Margin comments on the flatness of a rastered sputter crater

Statement. A Gaussian ion beam of standard deviation s is rastered over a square of width L. A square gate of width G < L is centred in it. At the middle of a gate side the crater is shallower than at its centre by the relative amount

δ ≃ ½ erfc[(L − G)/(2√2 s)], when G(2L − G) ≫ 8s².

For a fixed ratio G/L this condition is met when s is much smaller than L. The comments below take the statement phrase by phrase.

1. On "rastered over a square of width L"

The origin lies at the centre of the raster, with the axes x and y parallel to its sides. L is the travel of the beam centre, whose position is called (X, Y). Four premises carry the derivation.

(a) The beam current and the beam shape are the same at every position of the raster.
(b) The beam centre spends equal times on equal areas of the square |X| ≤ L/2, |Y| ≤ L/2, and no ions arrive while it is outside.
(c) Each ion removes the same volume w, whatever the local depth and slope. Removed material does not settle elsewhere in the crater.
(d) The gate is the set of surface points with |x| ≤ G/2 and |y| ≤ G/2.

By (c) the depth at a point is z(x, y) = w D(x, y), where D is the number of ions received per unit area. The task is therefore to find D.

2. On "Gaussian beam of standard deviation s"

The convention is that s belongs to one axis in the surface plane and is equal for x and y. An ion sent to (X, Y) lands at (x, y) with the probability density

exp{−[(x − X)² + (y − Y)²]/(2s²)} / (2πs²).

Its integral over the surface is 1. If the beam is described by its full width at half maximum W instead, setting exp[−W²/(8s²)] = ½ gives W = 2√(2 ln 2) s. The argument of erfc in the statement then reads √(ln 2) (L − G)/W.

3. On the step from two dimensions to one

Let N ions arrive in all. By (b), the share N dX dY/L² is sent to the element dX dY. Adding the contributions gives

D(x, y) = (N/L²) ∫∫ exp{−[(x − X)² + (y − Y)²]/(2s²)} / (2πs²) dX dY,

with both integrals from −L/2 to L/2. The exponential is a product of a function of x − X and a function of y − Y, and the limits of one integral do not depend on the other variable. Hence

D(x, y) = (N/L²) P(x) P(y),

P(x) = ∫ exp[−(x − X)²/(2s²)] / (√(2π) s) dX, from X = −L/2 to L/2.

Both properties are needed: a round raster would keep the product in the integrand but would tie the limits together.

4. On the appearance of erfc

Define the normal density and its upper tail by

φ(t) = exp(−t²/2)/√(2π),
Q(t) = ∫ φ(v) dv from t to ∞ = ½ erfc(t/√2).

The last equality follows from v = √2 r and the definition erfc(b) = (2/√π) ∫ exp(−r²) dr from b to ∞.

In P(x), substitute v = (X − x)/s. The limits become −(L/2 + x)/s and (L/2 − x)/s. The whole normal density has area 1, so the integral equals 1 minus the two tails outside these limits. Since φ is even, the lower tail is Q((L/2 + x)/s). Therefore

P(x) = 1 − Q((L/2 − x)/s) − Q((L/2 + x)/s).

The first tail is the dose missing because the raster stops at X = L/2. The second is the dose missing because it stops at X = −L/2.

This also explains the factor ½. At the raster edge, x = L/2, the first tail is Q(0) = ½: half of a symmetric beam profile has no raster positions to supply it. The second tail there is Q(L/s), which tends to 0 as L/s grows, so P tends to ½.

5. On "shallower than at its centre"

The middle of a gate side is the point (G/2, 0). The relative deficit is

δ = 1 − z(G/2, 0)/z(0, 0) = 1 − P(G/2)/P(0).

The factors w, N/L² and P(y = 0) occur in both depths and cancel. Neither the beam current nor the sputtering time remains.

Three abbreviations keep the algebra short:

q = Q((L − G)/(2s)), the tail from the near raster edge,
q₊ = Q((L + G)/(2s)), the tail from the far raster edge,
q₀ = Q(L/(2s)), either tail at the centre.

Then P(G/2) = 1 − q − q₊ and P(0) = 1 − 2q₀, which gives the full expression

δ = (q + q₊ − 2q₀)/(1 − 2q₀).

The statement keeps q alone, since q = ½ erfc[(L − G)/(2√2 s)].

6. On the sign ≃: which way the error goes

Subtract q from the full expression:

δ − q = [q₊ − 2q₀(1 − q)]/(1 − 2q₀).

Because G < L, the argument of q is positive and q < ½. Hence 2q₀(1 − q) > q₀. Because Q decreases, q₊ < q₀. The numerator is negative, and the denominator P(0) is positive. So

δ < q.

The short formula overstates the deficit relative to the centre. A raster designed with it errs on the flat side.

A different reference depth reverses the sign. Compared with the nominal depth wN/L², which an unlimited raster of the same dose per area would produce, the deficit at (G/2, 0) is

1 − P(G/2)P(0) = q + q₊ + 2q₀(1 − q − q₊).

This exceeds q, by less than 3q₀. The two conventions enclose the short formula.

7. On the condition G(2L − G) ≫ 8s²

The condition comes from comparing q₀ with q. Put m = (L − G)/2, the margin between gate and raster edge, and g = G/2, so that L/2 = m + g. Shift the variable in the tail integral:

q₀ = ∫ φ(m/s + g/s + v) dv, from v = 0 to ∞.

Expanding the square in the exponent gives

φ(m/s + g/s + v) = φ(m/s + v) exp[−(g/s)(m/s + v) − g²/(2s²)].

For v ≥ 0 the last factor is at most exp[−(gm + g²/2)/s²]. In terms of L and G,

gm + g²/2 = G(L − G)/4 + G²/8 = G(2L − G)/8.

Integrating over v yields

q₀ < η q, with η = exp[−G(2L − G)/(8s²)].

The same shift with m = 0 and g replaced by any length ts > 0 gives a bound used twice below:

Q(t) < ½ exp(−t²/2).

For t = L/(2s) it reads 2q₀ < exp[−L²/(8s²)]. Since L² − G(2L − G) = (L − G)² > 0, the right side is smaller than η, and so 1 − 2q₀ > 1 − η.

Now divide the result of comment 6 by q:

1 − δ/q = [2q₀(1 − q) − q₊]/[q(1 − 2q₀)] < 2q₀/[q(1 − 2q₀)] < 2η/(1 − η).

Together with δ < q this gives

0 < 1 − δ/q < 2η/(1 − η).

The relative error of the short formula vanishes as η → 0, which is the stated condition. At fixed G/L the exponent of η grows as (L/s)², so a small s/L suffices.

8. On the need for G in that condition

A small s/L without a condition on G makes the difference q − δ small, but not its ratio to δ. To see this, let G → 0 at fixed s and L. The gate side moves to the centre and δ must vanish, whereas q tends to the nonzero value q₀.

The rate follows from the curvature of P. Differentiation of comment 4 gives

P′(x) = [φ((L/2 + x)/s) − φ((L/2 − x)/s)]/s.

At x = 0 this is zero. With φ′(t) = −tφ(t), a second differentiation gives P″(0) = −L φ(L/(2s))/s³. Insert P(G/2) ≈ P(0) + P″(0)G²/8 into the definition of δ:

δ ≈ L G² exp[−L²/(8s²)] / [8√(2π) s³ P(0)], for G → 0.

The deficit of a very small gate is thus quadratic in G, a behaviour that q does not have.

The short formula q is compared with the full expression for δ as G/L varies, with L/s held at 4 and at 8. Towards small gates δ drops away from q, which tends to a nonzero value. For the larger L/s the two curves stay together down to a smaller G/L.

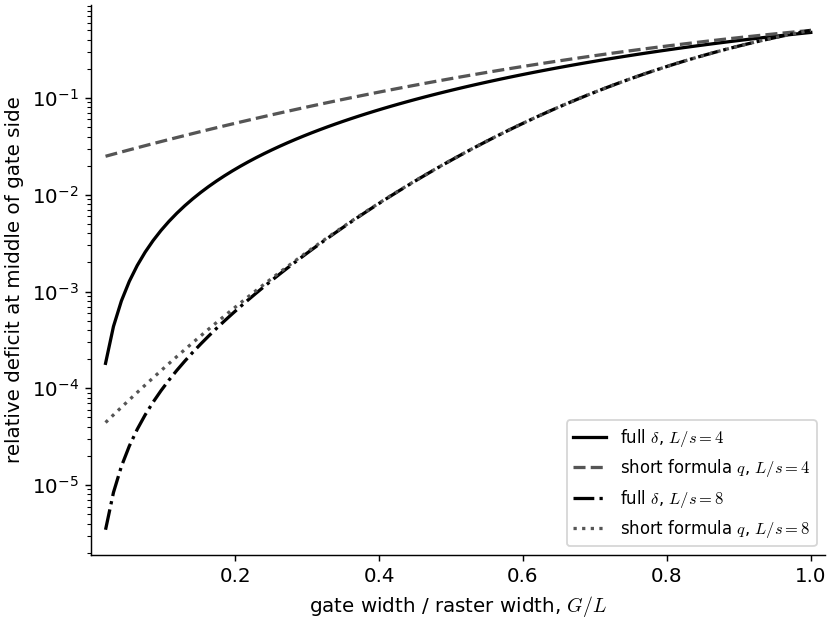

9. On "the middle of a gate side": the corners are worse

For x > 0, the distance L/2 + x is larger than |L/2 − x|. Since φ decreases with the size of its argument, P′(x) < 0. By symmetry P falls in both directions from the centre. The product P(x)P(y) is therefore smallest, within the gate, at the four corners.

At a corner both factors are reduced, and the deficit is

δ_c = 1 − [P(G/2)/P(0)]² = 1 − (1 − δ)² = 2δ − δ².

To first order in δ the corner lags by twice as much as the middle of a side. A flatness demanded over the whole gate must be imposed on δ_c.

10. On the smallest raster margin

Let ε be the largest permitted relative deficit, with 0 < ε < ½. Denote by κ(ε) the solution of

½ erfc(κ/√2) = ε.

It exists and is unique because Q falls continuously from ½ at κ = 0 to 0 at infinity. In the short formula the deficit at the middle of a side is Q(m/s). It does not exceed ε when

m ≥ s κ(ε).

For the whole gate, δ_c ≤ ε means (1 − δ)² ≥ 1 − ε, or δ ≤ 1 − √(1 − ε). The smallest margin and raster width are then

m_min = s κ(1 − √(1 − ε)), L_min = G + 2m_min.

The margin is proportional to s and does not depend on G. Because δ < q, a raster of this width also meets the demand in the full expression. The minimum from the full expression is smaller, and the two coincide in the limit η → 0.

An explicit margin without an inverse function follows from Q(t) < ½ exp(−t²/2). Setting the right side equal to the permitted side deficit ε_s gives

m = s √[2 ln(1/(2ε_s))],

which is sufficient, though larger than the minimum. For the whole gate, ε_s = 1 − √(1 − ε).

11. On the word "depth" when the target is a stack of layers

Premise (c) gives all layers the same w. Suppose instead that w depends on depth, as w(z). The dose needed to reach depth z is

D = ∫ dz′/w(z′), from 0 to z.

The doses at the centre and at the side still differ by the fraction δ, because comments 3 to 5 up to the factor w concern the arrival of ions. Let the centre be at depth z_c after the dose D_c, and let both points lie in one layer with the value w_f. The missing dose δD_c corresponds to the missing depth w_f δD_c. With the average w̄ = z_c/D_c, the relative depth deficit becomes

(z_c − z_side)/z_c = δ w_f/w̄.

For equal w in all layers the ratio is 1 and the statement returns. The same argument at a corner replaces δ by δ_c.

12. On numbers: a Cs⁺ beam on a model GaAs laser stack

The beam has s = 10 µm and the gate has G = 60 µm. The layer of interest lies at an assumed depth of 2 µm, and w is assumed equal in all layers. When the crater centre reaches this layer, no point of the gate may lag by more than 2 nm.

The permitted relative deficit is the ratio of the two lengths, ε = 0.00100. It applies to the corners, so the middle of a side may have at most

1 − √(1 − ε) = 5.00 × 10⁻⁴.

Solving ½ erfc(κ/√2) = 5.00 × 10⁻⁴ gives κ = 3.29. Hence

m_min = 32.9 µm,
L_min = 126 µm.

The explicit formula of comment 10 would ask for a margin of 37.2 µm.

Integrating the beam profile over this raster, without dropping any tail, gives a lag of 1.00 nm at the middle of a side and 2.00 nm at a corner. The bound of comment 7 on the relative error of the short formula is 2η/(1 − η) = 1.1 × 10⁻⁶.

If ε were imposed at the middle of a side alone, the margin would shrink to 30.9 µm, and the short formula would put the corner lag at 4.00 nm. The corner condition therefore costs 2.0 µm of margin on each side of the gate and brings the entire gate within the required 2 nm.